# Maximum electrostatic barrier between unequal surfaces at constant potential: limits and scaling

## Statement

A sphere of radius $R$ at surface potential $\psi_1$ faces a flat plate at $\psi_2$ across an electrolyte, with smallest gap $D$. The potentials have the same sign. The label 1 marks the larger magnitude, so that

$$r=\frac{\psi_2}{\psi_1},\quad 0<r\le 1,\qquad s=\frac{2\psi_1\psi_2}{\psi_1^2+\psi_2^2}=\frac{2r}{1+r^2}.$$

Let $\varepsilon$ be the absolute permittivity of the liquid and $1/\kappa$ its Debye length. The electrostatic interaction energy $U$, zero at infinite separation, has its maximum at

$$\kappa D^*=\ln\frac1s=\ln\frac{\psi_1^2+\psi_2^2}{2\psi_1\psi_2},$$

$$U^*=\pi\varepsilon R\left[(\psi_1+\psi_2)^2\ln(1+s)+(\psi_1-\psi_2)^2\ln(1-s)\right].$$

The force is repulsive for $D>D^*$ and attractive for $D<D^*$. For $r=1$ the maximum moves to contact, and the last term takes its limit, zero.

The largest repulsive force lies further out:

$$\kappa D_F=\ln\frac1r,\qquad F_{\max}=2\pi\varepsilon R\kappa\,\psi_2^2 .$$

**Premises.** The salt is a fully dissociated 1:1 electrolyte of concentration $c$. The Poisson–Boltzmann equation is linearised, which requires $e|\psi_i|\ll k_BT$. Both potentials stay fixed at every gap. Derjaguin's approximation requires $\kappa R\gg1$ and $D\ll R$. With $c$ as amount per volume, $\kappa^2=2N_Ace^2/(\varepsilon k_BT)$.

## Numbers for silica and silicon nitride

A silica particle with $R=$ 100 nm and potential −25 mV faces a silicon nitride film at −10 mV in 1 mM KCl at 298 K. The relative permittivity of the liquid is an assumed 78; the results below are therefore those of the model.

| Quantity | Value |
|---|---|
| Debye length $1/\kappa$ | 9.59 nm |
| $\kappa R$ | 10.4 |
| ratio $r$ | 0.400 |
| barrier position $D^*$ | 3.56 nm |
| barrier height $U^*$ | 0.514 eV, or 20.0 $k_BT$ |
| position of largest repulsion $D_F$ | 8.78 nm |
| largest repulsion $F_{\max}$ | 4.53 × 10⁻¹² N |

At the silica surface $y=e|\psi_1|/k_BT$ is 0.974. Since $\sinh y=y+y^3/6+\dots$, the first term dropped by linearisation is $y^2/6=$ 0.158 of the term kept.

## Dimensional analysis

Energy, length and potential can serve as base dimensions. The six quantities $U^*,\varepsilon,R,\psi_1,\psi_2,\kappa$ then form three dimensionless groups: $U^*/(\varepsilon R\psi_1^2)$, $r$ and $\kappa R$. Derjaguin's approximation removes the third. The energy per area of two plates is $\varepsilon\kappa\psi_1^2$ times a function of $\kappa h$ and $r$; its integral over the gap $h$ supplies a factor $1/\kappa$, which cancels $\kappa$. Hence

$$U^*=\pi\varepsilon R\psi_1^2\,g(r),\qquad g(r)=(1+r)^2\ln(1+s)+(1-r)^2\ln(1-s).$$

At fixed potentials the powers are:

| Quantity | $R$ | $\varepsilon$ | $c$ | $T$ |
|---|---|---|---|---|
| $U^*$ | $1$ | $1$ | $0$ | $0$ |
| $D^*$, $D_F$ | $0$ | $1/2$ | $-1/2$ | $1/2$ |
| $F_{\max}$ | $1$ | $1/2$ | $1/2$ | $-1/2$ |

Here $\varepsilon$ and $T$ are varied independently. Added salt moves the barrier inward and steepens it, but leaves its height unchanged. If both potentials are multiplied by one factor, $U^*$ and $F_{\max}$ grow as its square and the positions stay put.

The interaction energy $U$ is plotted against the gap $D$ for KCl concentrations of 1 mM, 3 mM and 10 mM, with $R=$ 100 nm, surface potentials of −25 mV and −10 mV, a temperature of 298 K and a relative permittivity of 78 held fixed. With added salt the maximum moves to smaller gaps and becomes narrower, but every curve peaks at the same height $U^*$, marked by the horizontal line.

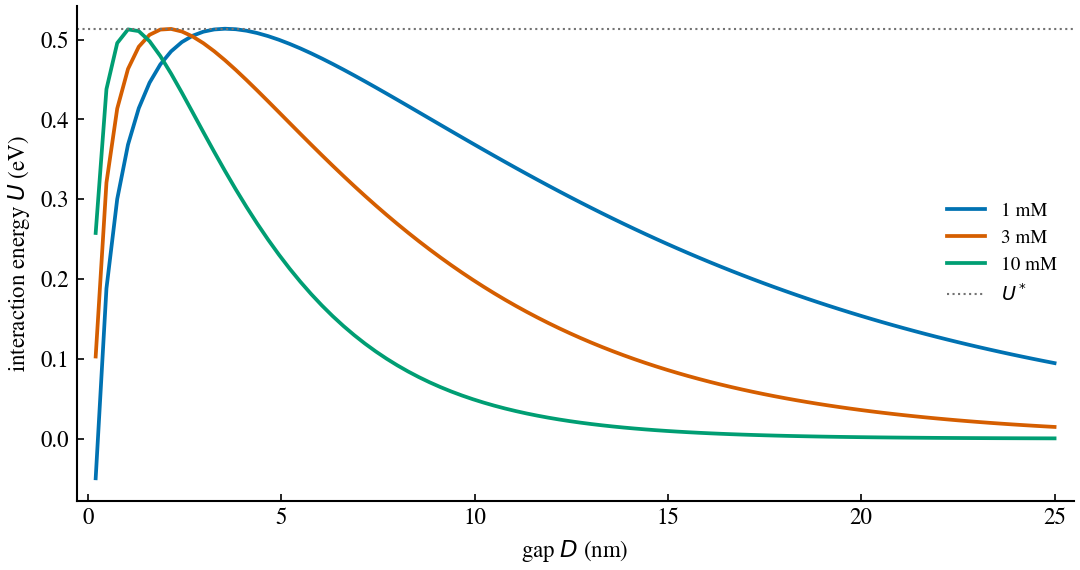

## Regimes of the potential ratio

**Strongly unequal potentials, $r\to0$.**

$$U^*=4\pi\varepsilon R\psi_2^2\left[1-\frac{r^2}{3}+O(r^4)\right],\qquad \kappa D^*=\ln\frac1{2r}+r^2+O(r^4).$$

The smaller potential sets the height; the larger one enters through the correction.

**Nearly equal potentials, $r\to1$.** With the mean $\psi_m=(\psi_1+\psi_2)/2$ and $\eta=(\psi_1-\psi_2)/\psi_m$,

$$U^*=4\pi\varepsilon R\psi_m^2\left\{\ln2-\frac{\eta^2}{4}\left[1+\ln\frac{2}{\eta^2}\right]+O(\eta^4)\right\},\qquad \kappa D^*=\frac{\eta^2}{2}+O(\eta^6).$$

The correction contains $\eta^2\ln\eta$, so the height has no Taylor series in $\eta$ about equality.

**Bounds.** Write $G(r)=U^*/(4\pi\varepsilon R\psi_2^2)=g/(4r^2)$. For fixed $\psi_2$, $G$ rises from $\ln2$ at $|\psi_1|=|\psi_2|$ towards 1 as $|\psi_1|/|\psi_2|\to\infty$. Within the linear model, raising the larger potential can therefore increase the barrier by less than a factor $1/\ln2$.

The table compares $G$ with the two expansions, each taken through its displayed correction.

| $r$ | $\kappa D^*$ | $\kappa D_F$ | $G$ | from $r\to0$ | from $r\to1$ |
|---|---|---|---|---|---|
| 0.2 | 0.956 | 1.61 | 0.987 | 0.987 | 1.77 |
| 0.4 | 0.372 | 0.916 | 0.948 | 0.947 | 0.997 |
| 0.6 | 0.125 | 0.511 | 0.887 | 0.880 | 0.890 |
| 0.8 | 0.0247 | 0.223 | 0.804 | 0.787 | 0.804 |

**Sensitivity.** Let $\alpha_i=\partial\ln U^*/\partial\ln|\psi_i|$. Then $\alpha_1+\alpha_2=2$. The pair $(\alpha_1,\alpha_2)$ goes from $(0,2)$ at $r\to0$ to $(1,1)$ at $r\to1$, and $\alpha_1\simeq 2r^2/3$ for small $r$. In the setting, $\alpha_1=$ 0.106 for silica and $\alpha_2=$ 1.89 for nitride. A small relative change of the nitride potential thus acts more strongly on the barrier than the same relative change of the silica potential.

## Regimes of the gap

Let $x=\kappa D$. At large $x$,

$$U=\pi\varepsilon R\left[4\psi_1\psi_2e^{-x}-(\psi_1^2+\psi_2^2)e^{-2x}+O(e^{-3x})\right].$$

At small $x$,

$$U=\pi\varepsilon R\left[(\psi_1+\psi_2)^2\ln2+(\psi_1-\psi_2)^2\ln x-(\psi_1^2+\psi_2^2)x+O(x^2)\right].$$

For unequal potentials the logarithm makes the energy negative close to contact. It crosses zero at one gap $D_0<D^*$. To leading order and with the first correction,

$$\kappa D_0\simeq x_0\left[1+\frac{1+r^2}{(1-r)^2}x_0\right],\qquad x_0=2^{-(1+r)^2/(1-r)^2},$$

provided the correction is small. In the setting this gives $\kappa D_0\simeq$ 0.0247; the numerical root is 0.0249, or $D_0=$ 0.238 nm in the continuum model.

## Crossovers

**Between the two ratio expansions.** They err by equal amounts, in opposite directions, at $r=$ 0.566. The error there is 0.61 % of $G$. The setting lies on the small-ratio side.

**Barrier at one Debye length.** Setting $s=1/\mathrm e$, with $\mathrm e$ the base of natural logarithms, gives $r=\mathrm e-\sqrt{\mathrm e^2-1}=$ 0.191. For smaller $r$ the barrier lies outside one Debye length; in the setting it lies inside.

**Barrier equal to thermal energy.** Put $\theta=k_BT/(\pi\varepsilon R\psi_1^2)$. The condition $g(r)=\theta$ has, for small $\theta$, the solution

$$r_T=\frac{\sqrt\theta}{2}\left[1+\frac{\theta}{24}+O(\theta^2)\right].$$

With the silica potential and radius held, the corresponding nitride potential has magnitude 2.18 mV. The barrier exceeds $k_BT$ for larger magnitudes up to that of silica.

**Attraction to repulsion at a fixed gap.** The force at gap $D$ changes sign at

$$c_\times=\frac{\varepsilon k_BT}{2N_Ae^2D^2}\left(\ln\frac1s\right)^2 .$$

At $D=$ 2 nm this is 3.17 mM. Below $c_\times$ the force is attractive; above it, repulsive. At 1 mM the force at this gap is attractive.

## Proofs

**1. Plates.** Between plates at $x=0$ and $x=h$, where $x$ is now position, the linear equation $\psi''=\kappa^2\psi$ gives

$$\psi(x)=\frac{\psi_1\sinh\kappa(h-x)+\psi_2\sinh\kappa x}{\sinh\kappa h}.$$

The excess osmotic pressure is $\varepsilon\kappa^2\psi^2/2$ to this order. Subtracting the Maxwell tension gives a pressure independent of $x$:

$$\Pi=\frac{\varepsilon}{2}\left(\kappa^2\psi^2-\psi'^2\right)=\frac{\varepsilon\kappa^2}{2}\,\frac{2\psi_1\psi_2\cosh\kappa h-\psi_1^2-\psi_2^2}{\sinh^2\kappa h}.$$

Integrating from $h$ to infinity yields the energy per area

$$V(h)=\frac{\varepsilon\kappa}{2}\left[(\psi_1^2+\psi_2^2)(1-\coth\kappa h)+\frac{2\psi_1\psi_2}{\sinh\kappa h}\right].$$

**2. Sphere and plate.** Derjaguin's approximation is $U(D)=2\pi R\int_D^\infty V(h)\,dh$. With $z=e^{-\kappa D}$, the two integrals of the bracket are

$$\kappa\int_D^\infty(1-\coth\kappa h)\,dh=\ln(1-z^2),\qquad \kappa\int_D^\infty\frac{dh}{\sinh\kappa h}=\ln\frac{1+z}{1-z}.$$

Collecting logarithms,

$$U=\pi\varepsilon R\left[(\psi_1+\psi_2)^2\ln(1+z)+(\psi_1-\psi_2)^2\ln(1-z)\right].$$

**3. Maximum.** The force, positive for repulsion, is

$$F=-\frac{dU}{dD}=2\pi\varepsilon R\kappa(\psi_1^2+\psi_2^2)\frac{z(s-z)}{1-z^2}.$$

It is positive for $z<s$ and negative for $s<z<1$. Thus $z=s$ is the sole maximum of $U$, and substitution gives $U^*$.

**4. Largest force.** Since $F=2\pi RV(D)$, $dF/dD=-2\pi R\,\Pi(D)$. The pressure vanishes at $\cosh\kappa D=(r+1/r)/2$, hence at $\kappa D=\ln(1/r)$. It is positive outside and negative inside, so this is a maximum. Inserting $z=r$ into $F$ gives $2\pi\varepsilon R\kappa\psi_1^2r^2$.

**5. Small ratio.** Because $(1\pm r)^2=(1+r^2)(1\pm s)$,

$$g=(1+r^2)\left[(1+s)\ln(1+s)+(1-s)\ln(1-s)\right]=(1+r^2)\left[s^2+\frac{s^4}{6}+\dots\right].$$

With $s=2r/(1+r^2)$ this becomes $g=4r^2-\tfrac43r^4+O(r^6)$. Solving $g=\theta$ by iteration gives $r^2=(\theta/4)(1+\theta/12+\dots)$, whose square root is $r_T$.

**6. Near equality.** In terms of $\eta$, $1+s=2/(1+\eta^2/4)$ and $1-s=(\eta^2/2)/(1+\eta^2/4)$. Therefore

$$\frac{U^*}{4\pi\varepsilon R\psi_m^2}=\ln2-\frac{\eta^2}{4}\ln\frac2{\eta^2}-\left(1+\frac{\eta^2}{4}\right)\ln\left(1+\frac{\eta^2}{4}\right).$$

Expanding the last logarithm gives the stated form. The position follows from $\kappa D^*=\ln[(4+\eta^2)/(4-\eta^2)]$.

**7. Bounds and sensitivity.** Differentiating $\psi_1^2g(\psi_2/\psi_1)$ at fixed $\psi_2$ gives

$$\psi_1\frac{\partial U^*}{\partial\psi_1}=4\pi\varepsilon R\psi_1^2\,\varphi(r),$$

$$\varphi=(1+r)\ln(1+r)+(1-r)\ln(1-r)-\ln(1+r^2).$$

Here $\varphi(0)=0$ and $\varphi'=2\,\mathrm{artanh}\,r-2r/(1+r^2)>0$ for $0<r<1$, so $\varphi>0$ and $U^*$ rises with $|\psi_1|$. Its end values follow from proofs 5 and 6. Moreover $\alpha_1=4\varphi/g$, and $\alpha_1+\alpha_2=2$ because $U^*$ is homogeneous of degree two in the potentials.

**8. Gap expansions.** The large-gap form follows from the series of $\ln(1\pm z)$. The small-gap form uses $\ln(1+e^{-x})=\ln2-x/2+O(x^2)$ and $\ln(1-e^{-x})=\ln x-x/2+O(x^2)$. Setting it to zero gives $x=x_0\exp[(1+r^2)x/(1-r)^2]$ to this order, and one iteration gives $D_0$. For $r<1$ the zero is single: $U$ rises from $-\infty$ at contact to $U^*>0$, then falls towards zero from above.